\section{Mercer's trace formula and sums of inverse eigenvalues}

\subsection{Premises and conventions}

Let $K(x,y)$ be a real kernel on the square $0\le x,y\le 1$; a linear change of variable brings any other finite closed interval to $[0,1]$. All functions are real. The scalar product, the norm and the integral operator $\mathcal K$ on $L^2(0,1)$ are
\begin{equation}
(f,g)=\int_0^1 f g\,dx,\qquad \|f\|=(f,f)^{1/2},\qquad
(\mathcal K f)(x)=\int_0^1K(x,y)f(y)\,dy .
\end{equation}
We make three premises.
\begin{enumerate}
\item[(i)] $K$ is continuous on the closed square and does not vanish identically.
\item[(ii)] $K$ is symmetric: $K(x,y)=K(y,x)$.
\item[(iii)] $K$ is positive, in the sense that $(f,\mathcal Kf)\ge0$ for every $f$ in $L^2(0,1)$.
\end{enumerate}
Premise (iii) is a condition on the quadratic form, and it does not follow from the sign of the values of $K$. The kernel $x+y$ is nowhere negative on the square, yet for $f=3-5x$ it gives $(f,\mathcal Kf)=2\int_0^1 f\,dx\int_0^1 xf\,dx=-1/6$.

By (i) the kernel is square integrable, so $\mathcal K$ is compact, and by (ii) it is self-adjoint. The spectral theorem for compact self-adjoint operators then supplies orthonormal functions $u_n$ and real numbers $\lambda_n$ such that
\begin{equation}\label{eq:mer-spectral}
u_n=\lambda_n\,\mathcal Ku_n,\qquad
\mathcal Kf=\sum_n\frac{(u_n,f)}{\lambda_n}\,u_n ,
\end{equation}
where the series converges in norm for every $f$ in $L^2(0,1)$. We call the $\lambda_n$ the eigenvalues of the kernel. They are the reciprocals of the nonzero eigenvalues of the operator, and each is repeated according to its multiplicity. There is at least one, because $\mathcal K$ is not the zero operator. Since $1/\lambda_n=(u_n,\mathcal Ku_n)$, premise (iii) makes them positive, and we order them as
\begin{equation}
0<\lambda_1\le\lambda_2\le\cdots .
\end{equation}
The sequence either terminates or tends to infinity; if it terminates, the sums below are finite sums.

The Cauchy--Schwarz inequality gives
\begin{equation}
|(\mathcal Kf)(x)-(\mathcal Kf)(x')|\le\|f\|\,\max_y|K(x,y)-K(x',y)| .
\end{equation}
A continuous function on the closed square is uniformly continuous, so the right side tends to zero as $x'\to x$. Thus $\mathcal Kf$ is continuous for every $f$ in $L^2(0,1)$, and in particular each $u_n=\lambda_n\mathcal Ku_n$ is continuous.

\subsection{Uniform convergence of the eigenfunction expansion}

Mercer's theorem states that, under (i)--(iii),
\begin{equation}\label{eq:mer-mercer}
K(x,y)=\sum_n\frac{u_n(x)\,u_n(y)}{\lambda_n},
\end{equation}
with absolute and uniform convergence on the closed square. We prove it in five steps.

\paragraph{Step 1: a continuous positive kernel is nonnegative on the diagonal.}
Let $R(x,y)$ be continuous with a nonnegative quadratic form, and suppose that $R(x_0,x_0)<0$ at some point. By continuity there is an interval $J$ of nonzero length, containing $x_0$, such that $R<0$ throughout $J\times J$. For the function equal to $1$ on $J$ and $0$ elsewhere, the quadratic form is $\int_J\int_J R\,dx\,dy<0$, which is a contradiction. Hence $R(x,x)\ge0$ for all $x$.

\paragraph{Step 2: the diagonal series is bounded.}
Define the remainder after $N$ terms,
\begin{equation}\label{eq:mer-remainder}
R_N(x,y)=K(x,y)-\sum_{n=1}^{N}\frac{u_n(x)\,u_n(y)}{\lambda_n}.
\end{equation}
It is continuous because $K$ and the $u_n$ are. Taking the scalar product of the series in \eqref{eq:mer-spectral} with $f$ and subtracting the first $N$ terms, we find
\begin{equation}
\int_0^1\!\!\int_0^1 f(x)R_N(x,y)f(y)\,dx\,dy=\sum_{n>N}\frac{(u_n,f)^2}{\lambda_n}\ge0 .
\end{equation}
Step 1 therefore applies to $R_N$ and gives $R_N(x,x)\ge0$ for every $N$. With $M$ the maximum of $K(x,x)$ on $[0,1]$, this means
\begin{equation}\label{eq:mer-diagbound}
\sum_n\frac{u_n(x)^2}{\lambda_n}\le K(x,x)\le M .
\end{equation}
The series on the left has nonnegative terms and bounded partial sums, so it converges at each $x$.

\paragraph{Step 3: convergence in one variable.}
Apply the Cauchy--Schwarz inequality to the terms from $n=k$ to $n=l$, and use \eqref{eq:mer-diagbound} at the point $y$:
\begin{equation}\label{eq:mer-block}
\left(\sum_{n=k}^{l}\frac{|u_n(x)u_n(y)|}{\lambda_n}\right)^{2}
\le\sum_{n=k}^{l}\frac{u_n(x)^2}{\lambda_n}\,\sum_{n=k}^{l}\frac{u_n(y)^2}{\lambda_n}
\le M\sum_{n=k}^{l}\frac{u_n(x)^2}{\lambda_n}.
\end{equation}
For fixed $x$ the last expression tends to zero as $k,l\to\infty$, and it does not contain $y$. By Cauchy's criterion the series in \eqref{eq:mer-mercer} converges absolutely, and uniformly in $y$ for each fixed $x$. Its sum $S(x,y)$ is therefore a continuous function of $y$.

\paragraph{Step 4: the sum is the kernel.}
Let $f$ be continuous. Uniform convergence in $y$ permits integration term by term:
\begin{equation}\label{eq:mer-Sf}
\int_0^1S(x,y)f(y)\,dy=\sum_n\frac{(u_n,f)}{\lambda_n}\,u_n(x).
\end{equation}
The series on the right converges uniformly in $x$. Indeed, the Cauchy--Schwarz inequality, \eqref{eq:mer-diagbound} and $\lambda_n\ge\lambda_1$ give
\begin{equation}
\left(\sum_{n=k}^{l}\frac{(u_n,f)}{\lambda_n}\,u_n(x)\right)^{2}
\le\frac{M}{\lambda_1}\sum_{n=k}^{l}(u_n,f)^2 ,
\end{equation}
and the last sum tends to zero by Bessel's inequality, $\sum_n(u_n,f)^2\le\|f\|^2$. The right side of \eqref{eq:mer-Sf} is thus a continuous function of $x$. By \eqref{eq:mer-spectral} it equals the continuous function $\mathcal Kf$ almost everywhere, and two continuous functions that agree almost everywhere agree at every point. Hence, for every $x$ and every continuous $f$,
\begin{equation}
\int_0^1\bigl[K(x,y)-S(x,y)\bigr]f(y)\,dy=0 .
\end{equation}
Now fix $x$ and choose $f(y)=K(x,y)-S(x,y)$, which is continuous by Step 3. The integral of its square vanishes, so $S(x,y)=K(x,y)$ at every point of the square.

\paragraph{Step 5: convergence is uniform on the square.}
By Step 4, $R_N$ is the tail of the series in \eqref{eq:mer-mercer}. The functions $R_N(x,x)$ are continuous on a compact interval, do not increase with $N$, and tend to zero at each point. By Dini's theorem they tend to zero uniformly. The first inequality of \eqref{eq:mer-block}, with $k=N+1$ and $l\to\infty$, gives
\begin{equation}
|R_N(x,y)|\le\sqrt{R_N(x,x)\,R_N(y,y)}\le\max_xR_N(x,x)\longrightarrow0 .
\end{equation}
This proves \eqref{eq:mer-mercer}.

\subsection{The two traces}

Set $y=x$ in \eqref{eq:mer-mercer} and integrate over $[0,1]$. Uniform convergence allows the sum and the integral to be exchanged, and each $u_n$ has unit norm, so
\begin{equation}\label{eq:mer-T1}
T_1\equiv\sum_n\frac1{\lambda_n}=\int_0^1K(x,x)\,dx .
\end{equation}
This is Mercer's trace formula. Next multiply \eqref{eq:mer-mercer} by $K(x,y)$. The factor is bounded, so the convergence remains uniform, and we may integrate term by term over the square. The $n$th term becomes $(u_n,\mathcal Ku_n)/\lambda_n=1/\lambda_n^2$, whence
\begin{equation}\label{eq:mer-T2}
T_2\equiv\sum_n\frac1{\lambda_n^2}=\int_0^1\!\!\int_0^1K(x,y)^2\,dx\,dy .
\end{equation}
Both sums are finite, and both follow from the kernel by integration, without knowledge of any eigenfunction.

\subsection{Bounds on the lowest eigenvalue}

Separate the first term of each trace by writing
\begin{equation}\label{eq:mer-sigma}
T_1=\frac{1+\sigma_1}{\lambda_1},\qquad T_2=\frac{1+\sigma_2}{\lambda_1^2},\qquad
\sigma_k=\sum_{n\ge2}\left(\frac{\lambda_1}{\lambda_n}\right)^{k}.
\end{equation}
Each ratio $\lambda_1/\lambda_n$ is positive and at most $1$, so its square does not exceed it, and $0\le\sigma_2\le\sigma_1$. From \eqref{eq:mer-sigma},
\begin{equation}\label{eq:mer-gaps}
T_2^{-1/2}=\frac{\lambda_1}{\sqrt{1+\sigma_2}},\qquad
\frac{T_1}{T_2}=\lambda_1\,\frac{1+\sigma_1}{1+\sigma_2}.
\end{equation}
The factor multiplying $\lambda_1$ is at most $1$ in the first expression and at least $1$ in the second. Therefore
\begin{equation}\label{eq:mer-bounds}
T_2^{-1/2}\le\lambda_1\le\frac{T_1}{T_2}.
\end{equation}
Equality on the left requires $\sigma_2=0$, that is, a single eigenvalue. Equality on the right requires $\sigma_1=\sigma_2$, that is, that all eigenvalues coincide. Both inequalities are strict when the kernel has two distinct eigenvalues.

The second trace also bounds the eigenvalues that remain after some have been found. Suppose that $k$ of them, $\lambda^{(1)},\dots,\lambda^{(k)}$, are known, without knowledge of their places in the ordered sequence. Any further eigenvalue $\lambda$ contributes $\lambda^{-2}$ to what is left of the sum \eqref{eq:mer-T2}, and all the other contributions are positive. Hence
\begin{equation}\label{eq:mer-rest}
\lambda\ge\Lambda_k\equiv\left[T_2-\sum_{i=1}^{k}\bigl(\lambda^{(i)}\bigr)^{-2}\right]^{-1/2}.
\end{equation}
If $\Lambda_k$ exceeds all $k$ known values, these are the $k$ lowest eigenvalues.

\subsection{The string of nonuniform density}

Consider a string without bending stiffness, fixed at $z=0$ and $z=L$, under a constant tension $F$. Its mass per unit length is $\mu(z)=\mu_0w(z/L)$, where $w$ is continuous and strictly positive on $[0,1]$. We take the displacement $\psi(z,t)$ to lie in one transverse plane and to obey the linear wave equation $\mu\,\partial_t^2\psi=F\,\partial_z^2\psi$. With $x=z/L$, a normal mode $\psi=v(x)\cos\omega t$ satisfies
\begin{equation}\label{eq:mer-string}
-v''=\lambda\,w\,v,\qquad v(0)=v(1)=0,\qquad \lambda=\frac{\mu_0L^2\omega^2}{F}.
\end{equation}
A solution with $v(0)=0$ is fixed by $v'(0)$, so each eigenvalue is simple.

Let $x_<$ and $x_>$ be the smaller and the larger of $x$ and $y$, and put $G(x,y)=x_<(1-x_>)$. For continuous $h$ the function
\begin{equation}\label{eq:mer-green}
v(x)=\int_0^1G(x,y)h(y)\,dy=(1-x)\int_0^xy\,h\,dy+x\int_x^1(1-y)\,h\,dy
\end{equation}
vanishes at both ends. On differentiation the terms from the variable limits cancel, leaving $v'=-\int_0^xyh\,dy+\int_x^1(1-y)h\,dy$, and a second differentiation gives $v''=-xh-(1-x)h=-h$. This solution of $-v''=h$ is unique, since a linear function vanishing at both ends is zero. Thus $G$ is the Green's function, and \eqref{eq:mer-string} is equivalent to $v(x)=\lambda\int_0^1G(x,y)w(y)v(y)\,dy$. The substitution $u=\sqrt w\,v$ turns this into $u=\lambda\mathcal Ku$ with
\begin{equation}\label{eq:mer-kernel}
K(x,y)=\sqrt{w(x)}\;G(x,y)\,\sqrt{w(y)} .
\end{equation}

This kernel satisfies (i) and (ii). To verify (iii), take a continuous $f$, set $h=\sqrt w\,f$, and let $v$ be given by \eqref{eq:mer-green}. Integration by parts, with $v(0)=v(1)=0$, yields
\begin{equation}
(f,\mathcal Kf)=\int_0^1hv\,dx=-\int_0^1v''v\,dx=\int_0^1(v')^2\,dx\ge0 .
\end{equation}
Continuous functions are dense in $L^2(0,1)$ and $\mathcal K$ is bounded, so the inequality holds for all $f$. The trace formulas therefore apply. In \eqref{eq:mer-T2} the triangles $x<y$ and $x>y$ contribute equally, and we obtain
\begin{equation}\label{eq:mer-stringtraces}
T_1=\int_0^1x(1-x)\,w(x)\,dx,\qquad
T_2=2\int_0^1(1-y)^2w(y)\int_0^yx^2w(x)\,dx\,dy .
\end{equation}
In the original variables the first of these is a sum rule for the mode frequencies,
\begin{equation}
\sum_n\frac1{\omega_n^2}=\frac1{FL}\int_0^Lz\,(L-z)\,\mu(z)\,dz .
\end{equation}

For polynomial $w$ the second trace reduces to the beta integrals
\begin{equation}\label{eq:mer-beta}
\int_0^1y^k(1-y)^2\,dy=\frac{2}{(k+1)(k+2)(k+3)} .
\end{equation}
The uniform string, $w=1$, has $T_1=1/6$ and $T_2=\frac23\int_0^1y^3(1-y)^2\,dy=1/90$. Solving \eqref{eq:mer-string} directly gives $u_n=\sqrt2\,\sin n\pi x$ and $\lambda_n=n^2\pi^2$. Equations \eqref{eq:mer-T1} and \eqref{eq:mer-T2} then state that
\begin{equation}
\sum_{n=1}^\infty\frac1{n^2}=\frac{\pi^2}{6},\qquad
\sum_{n=1}^\infty\frac1{n^4}=\frac{\pi^4}{90}.
\end{equation}

\subsection{Sums over the zeros of Bessel functions}

Let $\nu\ge0$, and let $j_{\nu,n}$ be the $n$th positive zero of the Bessel function $J_\nu$. We shall show that the $j_{\nu,n}^2$ are the eigenvalues of
\begin{equation}\label{eq:mer-besselkernel}
K_\nu(x,y)=(xy)^{\nu+1/2}\int_{x_>}^1s^{-2\nu-1}\,ds=\sqrt{xy}\;x_<^{\nu}\,q(x_>),
\end{equation}
where $q(x)=(x^{-\nu}-x^{\nu})/(2\nu)$ for $\nu>0$ and $q(x)=-\ln x$ for $\nu=0$.

The kernel is symmetric, and it is continuous where $x_<>0$. Since $xy\le s^2$ throughout the integral, $0\le K_\nu\le\sqrt{x_<}\,\sqrt{x_>}\,\ln(1/x_>)$. The function $\sqrt{x}\,\ln(1/x)$ is bounded on $(0,1]$, so $K_\nu$ tends uniformly to zero as $x_<\to0$. Defined as zero there, it is continuous on the closed square. Put $m(s)=\int_0^sy^{\nu+1/2}f(y)\,dy$. Exchanging the order of integration by Fubini's theorem gives
\begin{equation}
(f,\mathcal K_\nu f)=\int_0^1s^{-2\nu-1}\,m(s)^2\,ds\ge0 ,
\end{equation}
so all three premises hold.

To find the eigenvalues, take $f$ continuous and write $\mathcal K_\nu f=\sqrt x\,\phi$. The same exchange of integrations gives
\begin{equation}
\phi(x)=x^\nu\int_x^1s^{-2\nu-1}\,m(s)\,ds .
\end{equation}
Thus $\phi(1)=0$. Moreover $|m(s)|\le Cs^{\nu+3/2}$ with a constant $C$, so $|\phi|\le C\int_x^1(x/s)^\nu s^{1/2}\,ds\le C$, and $\phi$ is bounded. Two differentiations give $[x^{2\nu+1}(x^{-\nu}\phi)']'=-x^{\nu+1/2}f$. Expanding the left side and dividing by $x^{\nu+1}$, we have
\begin{equation}\label{eq:mer-besselode}
\phi''+\frac{\phi'}{x}-\frac{\nu^2}{x^2}\,\phi=-\frac{f}{\sqrt x}.
\end{equation}
If $u=\lambda\mathcal K_\nu u$, choose $f=\lambda u$. Then $u=\sqrt x\,\phi$, the right side is $-\lambda\phi$, and \eqref{eq:mer-besselode} is Bessel's equation in the variable $\sqrt\lambda\,x$. Its second solution $Y_\nu$ is unbounded at the origin, so $\phi$ is a multiple of $J_\nu(\sqrt\lambda\,x)$, and $\phi(1)=0$ requires $\lambda=j_{\nu,n}^2$ for some $n$.

Conversely, choose $f=j_{\nu,n}^2\sqrt x\,J_\nu(j_{\nu,n}x)$. The difference $\phi-J_\nu(j_{\nu,n}x)$ solves the homogeneous form of \eqref{eq:mer-besselode}, so it is a combination of $x^\nu$ and $q(x)$. Boundedness removes $q$, and the zero at $x=1$ removes $x^\nu$. Hence each $j_{\nu,n}^2$ is an eigenvalue, and it is simple.

The first trace is now
\begin{equation}\label{eq:mer-rayleigh}
\sum_{n=1}^\infty\frac1{j_{\nu,n}^2}
=\int_0^1s^{-2\nu-1}\int_0^sx^{2\nu+1}\,dx\,ds
=\int_0^1\frac{s\,ds}{2\nu+2}=\frac1{4(\nu+1)} .
\end{equation}
For the second trace, integration over the triangle $x<y$ gives
\begin{equation}
T_2=2\int_0^1y\,q(y)^2\int_0^yx^{2\nu+1}\,dx\,dy=\frac1{\nu+1}\int_0^1y^{2\nu+3}q(y)^2\,dy .
\end{equation}
For $\nu>0$ the last integral is
\begin{equation}
\frac1{4\nu^2}\left[\frac14-\frac1{\nu+2}+\frac1{4(\nu+1)}\right]=\frac1{16(\nu+1)(\nu+2)},
\end{equation}
and for $\nu=0$ it is $\int_0^1y^3\ln^2y\,dy=1/32$, in agreement with the same expression. Therefore $\sum_nj_{\nu,n}^{-4}=1/[16(\nu+1)^2(\nu+2)]$, and \eqref{eq:mer-bounds} brackets the first zero for every $\nu\ge0$:
\begin{equation}
4(\nu+1)\sqrt{\nu+2}<j_{\nu,1}^2<4(\nu+1)(\nu+2).
\end{equation}

\subsection{Numerical illustration: a tapered tungsten wire}

We model a tungsten wire as a string obeying \eqref{eq:mer-string}, with its bending stiffness set to zero. It has length $L=100$~mm and a circular cross section of area $A_0(1+bx)$ with $b=3$. The diameter grows from 0.02~mm at $x=0$ to 0.040~mm at $x=1$. The mass density is an assumed parameter, $\rho=19000$~kg/m$^3$, so the frequencies below are those of the model. Then $\mu_0=\rho A_0$ and $w=1+bx$.

The tension is produced by an elongation $\delta=0.05$~mm, treated in linear elasticity. We take the wire to be a cubic single crystal with a cube axis along its length, and the stress to be uniaxial and uniform over each cross section. Zero lateral stress relates the lateral and axial strains by $C_{12}\epsilon_\parallel+(C_{11}+C_{12})\epsilon_\perp=0$. The axial stress $C_{11}\epsilon_\parallel+2C_{12}\epsilon_\perp$ is then $E\epsilon_\parallel$, with
\begin{equation}
E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}} .
\end{equation}
The compiled room-temperature values for tungsten, $C_{11}=522.39$~GPa and $C_{12}=204.37$~GPa (Blaschke), give $E=407$~GPa. Integrating the axial strain along the wire, we find
\begin{equation}
\delta=\frac{FL}{EA_0}\int_0^1\frac{dx}{1+bx}=\frac{FL\ln(1+b)}{EA_0\,b},
\end{equation}
so that $F=0.139$~N. By \eqref{eq:mer-string} an eigenvalue $\lambda$ corresponds to the frequency $\omega/2\pi=\sqrt\lambda\,(F/\mu_0)^{1/2}/(2\pi L)$, which is $\sqrt\lambda$ times 242.4~Hz.

Inserting $w=1+bx$ in \eqref{eq:mer-stringtraces} and using \eqref{eq:mer-beta} gives
\begin{equation}
T_1=\frac{2+b}{12},\qquad
T_2=2\int_0^1(1-y)^2\left(\frac{y^3}{3}+\frac{7b\,y^4}{12}+\frac{b^2y^5}{4}\right)dy=\frac{1+b}{90}+\frac{b^2}{336}.
\end{equation}
Here $T_1=0.4167$ and $T_2=0.07123$. The bounds \eqref{eq:mer-bounds} become
\begin{equation}\label{eq:mer-wirebounds}
3.747<\lambda_1<5.850,\qquad
469~\mathrm{Hz}<\frac{\omega_1}{2\pi}<586~\mathrm{Hz}.
\end{equation}

To locate $\lambda_1$ within this interval, put $\kappa=(\lambda/b^2)^{1/3}$ and $\zeta=-\kappa(1+bx)$. Equation \eqref{eq:mer-string} becomes Airy's equation, $d^2v/d\zeta^2=\zeta v$. A nonzero combination of $\mathrm{Ai}(\zeta)$ and $\mathrm{Bi}(\zeta)$ vanishes at both ends when
\begin{equation}
\mathrm{Ai}(-\kappa)\,\mathrm{Bi}\bigl(-(1+b)\kappa\bigr)-\mathrm{Ai}\bigl(-(1+b)\kappa\bigr)\,\mathrm{Bi}(-\kappa)=0 .
\end{equation}
The table lists three eigenvalues $\lambda=b^2\kappa^3$ found numerically from this condition, the fraction of each trace supplied by the first $k$ of them, and the bound \eqref{eq:mer-rest} on all the others.
\begin{center}
\begin{tabular}{ccccc}
\hline
$k$ & $\lambda_k$ & $T_1^{-1}\sum_{n\le k}\lambda_n^{-1}$ & $T_2^{-1}\sum_{n\le k}\lambda_n^{-2}$ & $\Lambda_k$\\
\hline
1 & 3.888 & 0.617 & 0.929 & 14.0\\
2 & 16.05 & 0.767 & 0.983 & 28.8\\
3 & 36.41 & 0.833 & 0.994 & 47.0\\
\hline
\end{tabular}
\end{center}
In each row $\Lambda_k>\lambda_k$, which proves that these are the three lowest eigenvalues. The fundamental frequency of the model wire is therefore $\omega_1/2\pi=478$~Hz, inside the interval \eqref{eq:mer-wirebounds}. From \eqref{eq:mer-sigma}, the higher modes contribute $\sigma_1=0.620$ and $\sigma_2=0.0769$. By \eqref{eq:mer-gaps}, the lower frequency bound is the fundamental multiplied by $(1+\sigma_2)^{-1/4}$ and lies 1.8\% below it, while the upper bound is the fundamental multiplied by $[(1+\sigma_1)/(1+\sigma_2)]^{1/2}$ and lies 23\% above it.

The taper parameter $b$ of the density $w=1+bx$ is varied in the figure, which compares $\lambda_1$ from the Airy condition with the two bounds \eqref{eq:mer-bounds}; the vertical line marks our wire, $b=3$. All three curves fall as $b$ grows and the string becomes heavier. Throughout the range $T_2^{-1/2}$ lies just below $\lambda_1$, while $T_1/T_2$ stays well above it, because the higher modes contribute much less to the second trace than to the first.

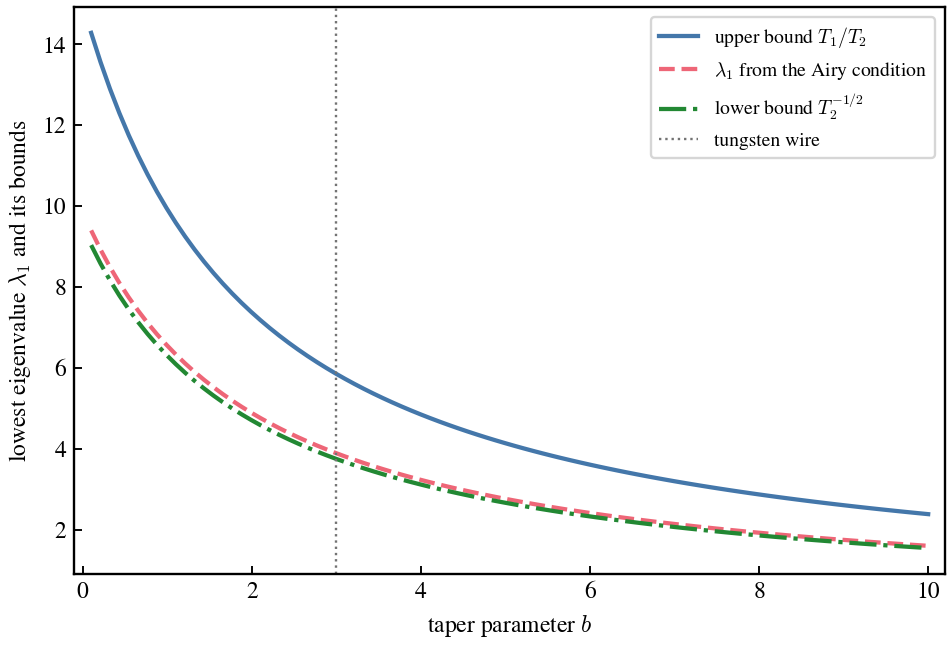

